# Depletion of a source extension beside a gated channel: predicting the response

## The question

A silicon nanosheet has an n-type source extension doped to 2 × 10¹⁹ cm$^{-3}$ beside the inner spacer. The gated channel next to it is undoped and switched off. Part of the extension is depleted, to a depth $d$ measured from the gate edge into the source.

How does $d$ respond to each of these changes, made one at a time?

1. The extension doping is halved, or doubled.
2. The gate voltage is lowered by 0.1 V.
3. The sheet under the gate is thinned from 6 nm to 4 nm.

For each change, the sign and bounds on the size come first from reasoning, and the value follows from calculation.

## The model

Let $x$ run along the sheet from source to channel, with the gate edge at $x=0$. The electrostatic potential is $\psi(x)$, taken as uniform across the sheet thickness, and the field is $F=-d\psi/dx$. Both regions have the thickness and the permittivity $\varepsilon_s=\kappa_s\varepsilon_0$ of the sheet. The premises are as follows.

- **Extension, $x<0$.** All donors, of density $N$, are ionised. Electrons are absent for $-d<x<0$, and the silicon is neutral for $x<-d$, where $\psi=\psi_S$ and $F=0$. No field from the gate enters through the faces of the extension.
- **Channel, $x>0$.** There is no charge in the channel. Gates cover its upper and lower faces, and flux through the side edges is left out. The channel is long and is treated as extending to $x\to\infty$, where $\psi=\psi_L$.
- **Total drop.** $S=\psi_S-\psi_L>0$.

The potential $\psi_L$ is set by the gate. Far from the source an uncharged sheet has no field across the insulator beyond that included in the flat-band voltage, so $\psi_L=V_G-V_{FB}$, with both potentials measured from the same reference.

Now take a slice of channel of length $dx$ and sheet thickness $t_s$. The insulator has thickness $t_i$ and permittivity $\varepsilon_i=\kappa_i\varepsilon_0$. With $u=\psi-\psi_L$, Gauss's law balances the flux along the sheet against the flux into the two gates:

$$
\varepsilon_s t_s\frac{d^2u}{dx^2}=\frac{2\varepsilon_i}{t_i}\,u .
$$

This is $u''=u/\lambda^2$ with the scale length

$$
\lambda=\sqrt{\frac{\varepsilon_s t_s t_i}{2\varepsilon_i}} .
$$

The solution that vanishes far from the source is $u=u_0e^{-x/\lambda}$. Its field at the gate edge is $F_0=u_0/\lambda$.

## The depletion depth

In the depleted extension the field grows linearly, $F=qN(x+d)/\varepsilon_s$. At the gate edge it reaches

$$
F_0=\frac{qNd}{\varepsilon_s}.
$$

The field is continuous there, because the permittivity is the same on both sides and the junction carries no sheet charge. The extension therefore takes the voltage $F_0d/2$, and the channel takes $u_0=\lambda F_0$. Their sum is the total drop:

$$
S=\frac{qN}{\varepsilon_s}\left(\frac{d^2}{2}+\lambda d\right).
$$

This voltage balance is the tool for all the predictions below. Written as a quadratic equation it is

$$
d^2+2\lambda d=W^2,\qquad W^2=\frac{2\varepsilon_sS}{qN},
$$

and its positive root is

$$
d=\sqrt{\lambda^2+\frac{2\varepsilon_sS}{qN}}-\lambda .
$$

The length $W$ is the depth that the extension would have if it took the whole drop $S$. Since $\lambda>0$, the depth $d$ is smaller than $W$.

Two other forms of the gate-edge field will be useful. The voltage balance gives $F_0=2S/(d+2\lambda)$, and the share of $S$ that falls in the extension is $d/(d+2\lambda)$.

### The starting point

For silicon, $\kappa_s=$ 11.7 at 300 K (compiled value, Ioffe Institute). The other parameters belong to a model device and are assumed:

- total drop $S=$ 0.5 V
- sheet thickness $t_s=$ 6 nm
- insulator thickness $t_i=$ 1 nm and relative permittivity $\kappa_i=$ 3.9
- inner spacer length 6 nm, with the doping uniform over this length

They give $\lambda=$ 3 nm and $W=$ 5.69 nm. The depletion depth is then $d=$ 3.43 nm. The extension takes 0.182 V and the channel takes 0.318 V. Under the spacer, 2.57 nm of neutral extension remain.

## Reasoning before calculating

### Signs

The right-hand side of the voltage balance increases with $N$, with $\lambda$ and with $d$. This settles the signs:

- **More doping.** At the old depth the extension would hold more charge and the field would be higher. Both regions would then take too much voltage. To restore $S$, the depth must fall.
- **More total drop.** At the old depth the voltages add up to less than the new $S$. The depth must rise.
- **A larger scale length.** At the old depth the field is unchanged, but the channel takes more voltage because the field decays over a longer distance. The depth must fall.

The third sign has a consequence for scaling. A change that shortens $\lambda$ strengthens the gate's hold on the channel and pushes the depletion deeper into the extension.

### Bounds on the size

Suppose that $S/N$ is multiplied by $k>1$ at fixed $\lambda$, and that the depth becomes $fd$. Then

$$
f^2d^2+2\lambda fd=k\,(d^2+2\lambda d).
$$

The left side increases with $f$. At $f=\sqrt k$ it is $kd^2+2\sqrt k\,\lambda d$, which is too small. At $f=k$ it is $k^2d^2+2k\lambda d$, which is too large. Hence

$$
\sqrt k<f<k .
$$

The lower bound belongs to the term $d^2/2$, the voltage taken by the extension. The upper bound belongs to the term $\lambda d$, the voltage taken by the channel. The more of the drop the channel takes, the closer the response comes to proportionality.

For a change of $\lambda$ at fixed $S/N$, use $d+\lambda=\sqrt{\lambda^2+W^2}$. This sum increases with $\lambda$, while $d$ decreases. The depth therefore changes by less than the scale length does, and in the opposite direction.

### A quick estimate

Small changes obey the differential of the quadratic equation:

$$
2(d+\lambda)\,\delta d+2d\,\delta\lambda=\delta(W^2).
$$

Because $\lambda^2$ is proportional to $t_s$, this can be written with relative changes as

$$
\frac{\delta d}{d}=a\left(\frac{\delta S}{S}-\frac{\delta N}{N}\right)-b\,\frac{\delta t_s}{t_s},
$$

$$
a=\frac{d+2\lambda}{2(d+\lambda)},\qquad b=\frac{\lambda}{2(d+\lambda)} .
$$

Subtracting the two exponents gives $a-b=\tfrac12$. For equal small relative changes, doping therefore moves the depth more than sheet thickness does, whatever the values of $d$ and $\lambda$.

At the starting point $a=$ 0.733 and $b=$ 0.233. For a larger change, an estimate is obtained by keeping the exponent constant: $d$ is multiplied by $k^a$ when $S/N$ is multiplied by $k$, and by $m^{-b}$ when $t_s$ is multiplied by $m$.

These estimates lie above the result of the full formula. When $S/N$ rises, $d$ rises and $a$ falls. When $t_s$ rises, $\lambda$ rises, $d$ falls and $b$ rises. In both cases the slope of $\ln d$ against the logarithm of the parameter decreases, so the curve lies below its tangent.

## Change 1: extension doping

Here $S$ is held fixed. If the potential of the neutral source shifts with doping, the gate voltage is reset to compensate.

**Prediction for half the doping.** The depth rises. With $k=2$, its factor lies between $\sqrt2$ and 2. The estimate is $2^a=$ 1.66.

The field at the gate edge falls, since $F_0=2S/(d+2\lambda)$ and $d$ has risen. Its size follows from $F_0\propto Nd$: the factor lies between $1/\sqrt2$ and 1.

**Calculation.** At 10¹⁹ cm$^{-3}$ the formula gives $d=$ 5.58 nm, which is 1.63 times the starting value. The field is multiplied by 0.814. The neutral part under the spacer shrinks to 0.418 nm, so the premise of a neutral region at the uniform doping is still met.

**Prediction for twice the doping.** The depth falls. Exchanging the initial and final states in the bounds puts the factor between $\tfrac12$ and $1/\sqrt2$. The estimate is $2^{-a}=$ 0.602. The field rises.

**Calculation.** At 4 × 10¹⁹ cm$^{-3}$ the depth is 2.02 nm, or 0.588 times the starting value. The field is multiplied by 1.18.

The two responses differ in length. Halving the doping adds 2.15 nm, while doubling it removes 1.41 nm.

## Change 2: gate voltage

**Prediction.** In the uncharged channel $\psi_L$ follows $V_G$ one for one. Lowering $V_G$ by 0.1 V therefore raises $S$ by the same amount, to 0.600 V. The depth rises by a factor between $\sqrt k=$ 1.10 and $k=$ 1.20. The estimate is $k^a=$ 1.14.

With $N$ fixed, $F_0=qNd/\varepsilon_s$ rises by the same factor as $d$. With $\lambda$ fixed as well, so does the channel's share of the voltage, $u_0=\lambda F_0$.

**Calculation.** The depth becomes 3.91 nm, a factor of 1.14. Of the added 0.1 V, the channel takes 0.0450 V and the extension takes 0.0550 V.

The gate voltage acts on the extension although no gate field enters its faces. The link is the field at $x=0$: a lower channel potential requires more flux from the source side, and more donors must be uncovered to supply it.

## Change 3: sheet thickness

**Prediction.** The scale length is proportional to $\sqrt{t_s}$, so thinning the sheet reduces it from 3 nm to 2.45 nm. The depth rises, by less than the 0.551 nm that the scale length loses. The estimated factor is 1.10.

The field rises by the same factor as $d$, because $N$ is unchanged. The channel nevertheless takes less voltage: the extension's part, $qNd^2/(2\varepsilon_s)$, has grown, and the total is fixed.

**Calculation.** The depth becomes 3.74 nm, a rise of 0.313 nm and a factor of 1.09. The voltage across the channel falls from 0.318 V to 0.283 V.

## The responses side by side

| Case | $\lambda$ (nm) | $d$ (nm) | $F_0$ (V/nm) | $u_0$ (V) |
|---|---:|---:|---:|---:|
| Start | 3 | 3.43 | 0.106 | 0.318 |
| Half the doping | 3 | 5.58 | 0.0863 | 0.259 |
| Twice the doping | 3 | 2.02 | 0.125 | 0.374 |
| Lower gate voltage | 3 | 3.91 | 0.121 | 0.363 |
| Thinner sheet | 2.45 | 3.74 | 0.116 | 0.283 |

The table shows that depth and field need not move together. When doping changes, they move in opposite directions. When the gate voltage or the sheet thickness changes, they move in the same direction, because the charge per unit depth stays the same.

## Can doping cancel the effect of a thinner sheet?

**Prediction.** Thinning the sheet increases $d$, and more doping reduces it. A higher doping $N'$ can therefore restore the original depth. At fixed $S$ and $d$, the voltage balance before and after gives

$$
\frac{N'}{N}=\frac{d+2\lambda}{d+2\lambda'} ,
$$

where $\lambda'$ is the new scale length. Since $\lambda'<\lambda$, this ratio is larger than 1. It is smaller than $\lambda/\lambda'=$ 1.22, because the same length $d$ is added to numerator and denominator.

**Calculation.** The ratio is 1.13, and the required doping is 2.26 × 10¹⁹ cm$^{-3}$. The depth is then back at 3.43 nm. The field is not restored: at equal depth it is proportional to doping, so it exceeds the starting value by the factor 1.13.

The curve for the thinner sheet lies above that for the original sheet, and it meets the line of the starting depth at a higher doping: 2.26 × 10¹⁹ cm$^{-3}$ instead of 2 × 10¹⁹ cm$^{-3}$. Plotted is the depletion depth $d$ against the extension doping $N$ for $t_s=$ 6 nm and 4 nm, with $S=$ 0.5 V and $t_i=$ 1 nm held fixed. Both curves fall more steeply at low doping than at high doping.

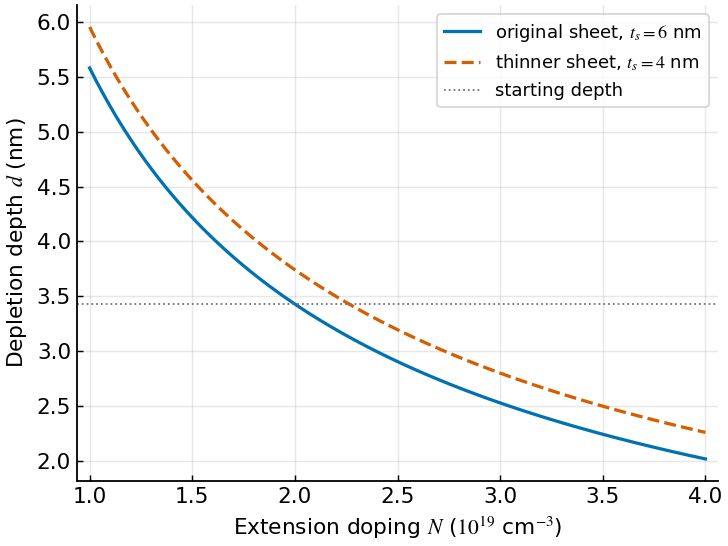

## Try one more change

The gate insulator of the original device is thickened from 1 nm to 1.5 nm, with the same permittivity and the same $S$. What happens to $d$ and to the field $F_0$?

**Reasoning.** The scale length depends on the product $t_st_i$, so a thicker insulator acts like a thicker sheet. The scale length rises and the depth falls by a smaller amount. At fixed doping the field falls by the same factor as the depth. The exponent $b$ gives an estimated factor of 0.910.

**Calculation.** The scale length becomes 3.67 nm and the depth 3.10 nm. Both $d$ and $F_0$ are multiplied by 0.903. The gate holds the channel less tightly, more of the drop moves into the channel, and fewer donors are uncovered in the extension.